\paragraph{The line under comment.}
A projectile with charge number $Z_1$ meets an atom with charge number $Z_2$. Their interaction is a sum of screened Coulomb terms,
\begin{equation}
V(r)=\frac{Z_1Z_2e^2}{r}\sum_i c_i\,e^{-b_i r/a},\qquad c_i>0,\quad b_i>0,\quad \sum_i c_i=1 .
\end{equation}
The claim is that a fast projectile with impact parameter $p$ is deflected in the centre-of-mass frame by the small angle
\begin{equation}
\Theta=\frac{Z_1Z_2e^2}{E_c\,a}\sum_i c_i b_i\,K_1\!\left(\frac{b_i p}{a}\right).
\end{equation}
Here $K_1$ is a modified Bessel function of the second kind, $a$ is the screening length and $E_c$ is the kinetic energy of relative motion before the collision. The comments below supply the steps between the two lines.

\paragraph{Comment 1: conventions and premises.}
The symbol $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$, with $q_e$ the elementary charge, so $e^2$ is an energy times a length. The motion is classical, non-relativistic and elastic. The target atom is free and initially at rest. The masses are $M_1$ (projectile) and $M_2$ (target), and the laboratory energy is $E=M_1v^2/2$.

With $\mathbf r=\mathbf r_1-\mathbf r_2$ and $\mu=M_1M_2/(M_1+M_2)$, the two equations of motion combine into $\mu\ddot{\mathbf r}=-\nabla V$. The target is at rest, so the initial relative speed is $v$, and
\begin{equation}
E_c=\frac{\mu v^2}{2}=\frac{M_2}{M_1+M_2}\,E .
\end{equation}
In the centre-of-mass frame the projectile has velocity $M_2\dot{\mathbf r}/(M_1+M_2)$. This is parallel to $\dot{\mathbf r}$, so the angle through which $\dot{\mathbf r}$ turns is the centre-of-mass deflection. It is counted positive when the projectile is turned away from the target.

\paragraph{Comment 2: what is small.}
Measure length in units of $a$ and time in units of $a/v$: $\mathbf r=a\boldsymbol\rho$, $t=a\tau/v$. Define
\begin{equation}
\eta=\frac{Z_1Z_2e^2}{E_c a},\qquad s=\frac pa,\qquad u(\rho)=\frac1\rho\sum_i c_i e^{-b_i\rho},
\end{equation}
so that $V=E_c\,\eta\,u$. Insertion into the equation of motion gives the prefactor $Z_1Z_2e^2/(\mu v^2a)$. Because $\mu v^2=2E_c$, this is $\eta/2$:
\begin{equation}
\boldsymbol\rho''=-\frac{\eta}{2}\,\nabla u(\rho).
\end{equation}
A prime on $\boldsymbol\rho$ means $d/d\tau$. For a given set of $c_i$ and $b_i$, the deflection depends on $\eta$ and $s$ alone. ``Small angle'' will mean the first order in $\eta$ at fixed $s>0$, that is, growing $E_c$ at fixed $p$ and $a$.

\paragraph{Comment 3: why the straight path may be used.}
Let the initial velocity point along $Z$ and let the impact parameter lie along $X$. The undisturbed path is $\boldsymbol\rho_0(\tau)=(s,\tau)$, at distance $\rho_0=\sqrt{s^2+\tau^2}$. The true path is $\boldsymbol\rho_0+\boldsymbol\delta$, where $\boldsymbol\delta$ and $\boldsymbol\delta'$ vanish as $\tau\to-\infty$. The size of the force is governed by
\begin{equation}
g(\rho)=-\frac{du}{d\rho}=\sum_i c_i\left(\frac1{\rho^2}+\frac{b_i}{\rho}\right)e^{-b_i\rho},
\end{equation}
which is positive, decreasing and exponentially small at large $\rho$.

Suppose that $|\boldsymbol\delta|\le\rho_0/2$ up to time $\tau$. Then $\rho\ge\rho_0/2$, and integrating the equation of motion twice gives
\begin{equation}
|\boldsymbol\delta(\tau)|\le\frac{\eta}{2}\int_{-\infty}^{\tau}(\tau-\tau')\,g\!\left(\tfrac12\rho_0(\tau')\right)d\tau'\le C\,\eta\,(1+|\tau|).
\end{equation}
The constant $C$ depends on $s$ but not on $\eta$. The distance $\rho_0$ is itself at least a positive constant times $1+|\tau|$. For small enough $\eta$ the bound therefore gives $|\boldsymbol\delta|\le\rho_0/4$. The supposed limit $\rho_0/2$ is then never reached, and the estimate holds at all times.

Now compare the force on the true path with that on the straight one. Each point of the segment joining $\boldsymbol\rho_0$ to $\boldsymbol\rho$ lies at a distance of at least $\rho_0/2$ from the origin. The gradient of the force there is exponentially small in $\rho_0$. The difference of the two forces, apart from the prefactor $\eta/2$, is at most $|\boldsymbol\delta|$ times that gradient. Its time integral is of order $\eta$, even though $\boldsymbol\delta$ grows linearly after the encounter. With the prefactor restored, the error in the transverse velocity is of order $\eta^2$:
\begin{equation}
X'(\infty)=\frac{\eta}{2}\int_{-\infty}^{\infty}g(\rho_0)\,\frac{s}{\rho_0}\,d\tau+O(\eta^2).
\end{equation}
The factor $s/\rho_0$ projects the radial force on the $X$ axis.

\paragraph{Comment 4: why the transverse velocity is the angle.}
Energy conservation in scaled form reads $|\boldsymbol\rho'|^2+\eta u=1$. Since $u$ vanishes at both ends of the path, the final speed equals the initial speed, which is 1. Hence
\begin{equation}
\sin\Theta=X'(\infty).
\end{equation}
The final $Z$ velocity is $1+O(\eta)$ and thus positive for small $\eta$, which selects the branch $\Theta<\pi/2$. Since $\arcsin x=x+O(x^3)$, replacing the sine by the angle costs a term of third order. The forward velocity is $\cos\Theta=1-O(\eta^2)$, so its change does not enter at first order. In ordinary units the transverse momentum gained is $\mu v\Theta$ to this order.

\paragraph{Comment 5: differentiate after integrating.}
On the straight path $\rho_0$ depends on $s$ through $\partial\rho_0/\partial s=s/\rho_0$. The integrand of Comment 3 is therefore $-\partial u(\rho_0)/\partial s$ at fixed $\tau$. For $s\ge s_0>0$ its magnitude is at most $g(\sqrt{s_0^2+\tau^2})$, which is integrable and independent of $s$. By dominated convergence the derivative may be taken outside:
\begin{equation}
\Theta=-\frac{\eta}{2}\,\frac{d}{ds}\int_{-\infty}^{\infty}u\!\left(\sqrt{s^2+\tau^2}\right)d\tau+O(\eta^2).
\end{equation}
The derivative acts on the impact parameter. Differentiation with respect to $r$ would give the radial force and lose the projection factor.

\paragraph{Comment 6: where the Bessel function comes from.}
Take one term of $u$ and substitute $\tau=s\sinh t$. Then $\sqrt{s^2+\tau^2}=s\cosh t$ and $d\tau=s\cosh t\,dt$. The factor $s\cosh t$ cancels the denominator:
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{-b\sqrt{s^2+\tau^2}}}{\sqrt{s^2+\tau^2}}\,d\tau
=\int_{-\infty}^{\infty}e^{-bs\cosh t}\,dt=2K_0(bs).
\end{equation}
The last equality uses the representation
\begin{equation}
K_\nu(x)=\int_0^\infty e^{-x\cosh t}\cosh(\nu t)\,dt,\qquad x>0,
\end{equation}
and the evenness of $\cosh t$. For $x\ge x_0>0$ the $x$-derivative of the integrand of $K_0$ is bounded by $\cosh t\,e^{-x_0\cosh t}$, which is integrable. Differentiation under the integral sign is thus allowed and yields
\begin{equation}
\frac{dK_0}{dx}=-\int_0^\infty \cosh t\,e^{-x\cosh t}\,dt=-K_1(x).
\end{equation}
The chain rule then gives $\frac{d}{ds}\,2K_0(bs)=-2b\,K_1(bs)$. This is the origin of the factor $b_i$ in front of each Bessel function.

\paragraph{Comment 7: assembling the factors.}
Summing the terms with their weights,
\begin{equation}
\Theta=-\frac{\eta}{2}\sum_i c_i\left[-2b_iK_1(b_is)\right]=\eta\sum_i c_ib_iK_1(b_is),
\end{equation}
up to terms of order $\eta^2$. The 2 from the two halves of the path cancels the $1/2$ from $\mu v^2=2E_c$. The two minus signs, one from force as the negative slope and one from the decrease of $K_0$, leave a positive angle, as repulsion requires. Restoring $\eta$ and $s$ gives
\begin{equation}
\Theta=\frac{Z_1Z_2e^2}{E_ca}\sum_i c_ib_iK_1\!\left(\frac{b_ip}{a}\right),
\end{equation}
which is the line under comment.

\paragraph{Comment 8: the unscreened limit fixes the prefactor.}
In the integral for $K_1$ put $y=x\sinh t$, so that $dy=x\cosh t\,dt$. Then
\begin{equation}
xK_1(x)=\int_0^\infty e^{-\sqrt{x^2+y^2}}\,dy .
\end{equation}
The right side decreases with $x$ and tends to 1 as $x\to0$. The deflection can therefore be written as
\begin{equation}
\Theta=\frac{Z_1Z_2e^2}{E_cp}\,S(s),\qquad S(s)=\sum_i c_i\,(b_is)K_1(b_is),\qquad 0<S<1 .
\end{equation}
For $a\to\infty$ at fixed $p$, $S\to\sum_ic_i=1$. Rutherford's formula for the unscreened potential is $\tan(\Theta/2)=Z_1Z_2e^2/(2E_cp)$, whose first-order form is $\Theta=Z_1Z_2e^2/(E_cp)$. The two agree.

\paragraph{Comment 9: $S$ is not the screening function.}
It is tempting to multiply the Coulomb angle by the screening function of the potential at the distance $p$,
\begin{equation}
\phi(s)=\sum_ic_ie^{-b_is}.
\end{equation}
For $x,y>0$ one has $\sqrt{x^2+y^2}<x+y$, and the integral of Comment 8 gives
\begin{equation}
xK_1(x)>\int_0^\infty e^{-x-y}\,dy=e^{-x}.
\end{equation}
Term by term, $S(s)>\phi(s)$. The shortcut therefore gives less than the first-order angle at every impact parameter. It misses a part of the transverse force: the slope of the screening function adds to the slope of $1/r$.

\paragraph{Comment 10: which term survives far out.}
Let $b_1$ be the smallest of the $b_i$. Since $\cosh t\ge1$, for $b_i>b_1$
\begin{equation}
e^{-b_is\cosh t}\le e^{-(b_i-b_1)s}\,e^{-b_1s\cosh t}.
\end{equation}
Multiplication by $\cosh t$ and integration give
\begin{equation}
K_1(b_is)\le e^{-(b_i-b_1)s}K_1(b_1s).
\end{equation}
The ratio of each other term to the first thus vanishes exponentially as $s$ grows. A distant collision is governed by the most slowly decaying term of the screening function.

\paragraph{Comment 11: fix $p$ first, then raise the energy.}
As $s\to0$, $S\to1$ and the first-order angle approaches $\eta/s$, which has no upper bound. The true deflection by a repulsive central potential cannot exceed $\pi$. The expansion is therefore not uniform in $p$: however small $\eta$ is, there are impact parameters so small that the first-order expression fails.

\paragraph{Comment 12: from the centre of mass to the laboratory.}
The centre of mass moves along $Z$ with speed $M_1v/(M_1+M_2)$. Adding this to the centre-of-mass velocity of the projectile gives the laboratory angle $\vartheta$:
\begin{equation}
\tan\vartheta=\frac{M_2\sin\Theta}{M_1+M_2\cos\Theta},\qquad
\vartheta=\frac{M_2}{M_1+M_2}\,\Theta+O(\Theta^3).
\end{equation}
The remainder is of third order because $\vartheta$ is an odd function of $\Theta$. With $E_c=M_2E/(M_1+M_2)$ the mass factors cancel:
\begin{equation}
\vartheta=\frac{Z_1Z_2e^2}{E\,a}\sum_ic_ib_iK_1\!\left(\frac{b_ip}{a}\right).
\end{equation}
At a given laboratory energy, the first-order laboratory angle does not depend on either mass.

The recoil energy $T$ does. The target's velocity after the collision is $M_1/(M_1+M_2)$ times the change of the relative velocity, whose magnitude is $2v\sin(\Theta/2)$. Hence
\begin{equation}
T=\frac{4M_1M_2}{(M_1+M_2)^2}\,E\sin^2\frac{\Theta}{2}
\simeq\frac{M_1M_2}{(M_1+M_2)^2}\,E\,\Theta^2 .
\end{equation}

\paragraph{Comment 13: a check without the straight path.}
Let $\varphi$ be the polar angle of $\boldsymbol\rho$ in the collision plane, counted in the sense of the motion. Conservation of angular momentum gives $\rho^2\varphi'=s$, and conservation of energy gives $\rho'^2=1-\eta u-s^2/\rho^2$. The sum $\eta u+s^2/\rho^2$ decreases strictly with $\rho$, so there is one turning point $\rho_m$, defined by
\begin{equation}
\eta u(\rho_m)+\frac{s^2}{\rho_m^2}=1 .
\end{equation}
The path is symmetric about it. A free particle sweeps the polar angle $\pi$, and repulsion reduces the sweep by the deflection:
\begin{equation}
\Theta_{\rm full}=\pi-2\int_{\rho_m}^{\infty}\frac{s\,d\rho}{\rho^2\sqrt{1-\eta u(\rho)-s^2/\rho^2}} .
\end{equation}
Substitute $\rho=\rho_m/\sin\psi$, write $\pi=2\int_0^{\pi/2}d\psi$, and replace the 1 under the root by the turning-point condition:
\begin{equation}
\Theta_{\rm full}=2\int_0^{\pi/2}\left[1-\frac{(s/\rho_m)\cos\psi}{\sqrt{D(\psi)}}\right]d\psi,
\end{equation}
\begin{equation}
D(\psi)=\eta\left[u(\rho_m)-u\!\left(\frac{\rho_m}{\sin\psi}\right)\right]+\frac{s^2}{\rho_m^2}\cos^2\psi .
\end{equation}
This form contains no expansion in $\eta$, so it measures the terms that Comment 3 dropped.

\paragraph{Comment 14: Mg passing a Ga atom of GaN.}
A Mg ion enters GaN with $E=$ 200 keV and passes a Ga nucleus at $p=$ 0.7 \AA. The model keeps this one pair and treats the Ga atom as free and at rest. The inputs are $Z_1=$ 12, $Z_2=$ 31, $M_1=$ 23.985 amu and $M_2=$ 68.926 amu.

The screening is an assumption of the model. It uses the Moli\`ere coefficients
\begin{center}
\begin{tabular}{lccc}
$i$ & 1 & 2 & 3\\
$c_i$ (assumed) & 0.35 & 0.55 & 0.10\\
$b_i$ (assumed) & 0.3 & 1.2 & 6.0
\end{tabular}
\end{center}
and, also assumed, the Firsov screening length with the Bohr radius $a_0$,
\begin{equation}
a=\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{\left(\sqrt{Z_1}+\sqrt{Z_2}\right)^{2/3}} .
\end{equation}
This gives $a=$ 0.108 \AA\ and $s=p/a=$ 6.48. The relative energy is $E_c=$ 148 keV and the coupling is $\eta=$ 0.334. The Bessel sum is
\begin{equation}
\sum_ic_ib_iK_1(b_is)=\text{0.0159},
\end{equation}
of which the first term supplies 99.2 \%, in line with Comment 10. The deflection is
\begin{equation}
\Theta=\eta\sum_ic_ib_iK_1(b_is)=\text{5.33}\ \text{mrad}.
\end{equation}
In the laboratory the ion turns by $\vartheta=$ 3.95 mrad, and the Ga atom receives $T=$ 1.09 eV.

The reduction factor of Comment 8 is $S=$ 0.103, while the screening function at the same distance is $\phi=$ 0.0503. The shortcut of Comment 9 would give 2.60 mrad.

The centre-of-mass deflection to first order in $\eta$ is plotted on a logarithmic scale against the impact parameter $p$, for the same Mg–Ga pair and screening at a fixed laboratory energy $E=$ 200 keV. The Bessel-function result falls increasingly below the unscreened angle as $p$ grows. The shortcut with $\phi$ lies lower still, and its ratio to the Bessel-function result decreases with distance.

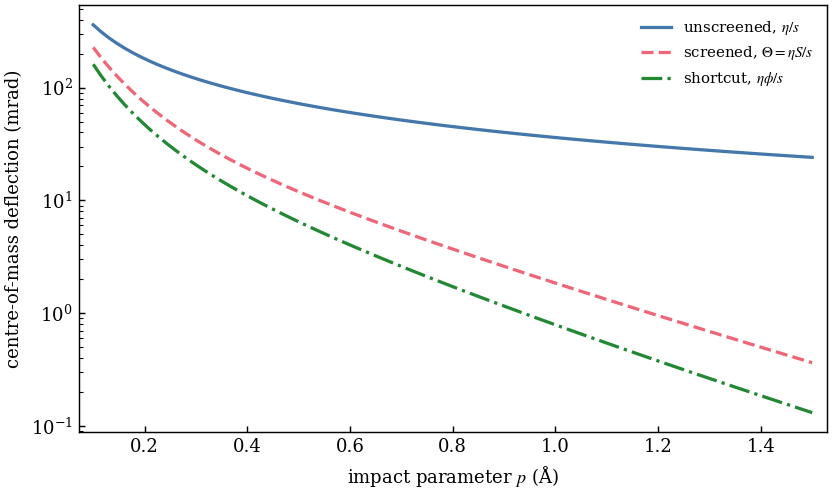

The integral of Comment 13 gives $\Theta_{\rm full}=$ 5.310 mrad for the same model. The first-order angle exceeds it by 0.34 \%. With $\eta$ reduced to one tenth at the same $s$, the excess falls to 0.034 \%, smaller by a factor of 9.97. A relative error proportional to $\eta$ is what an omitted term of order $\eta^2$ in the angle produces.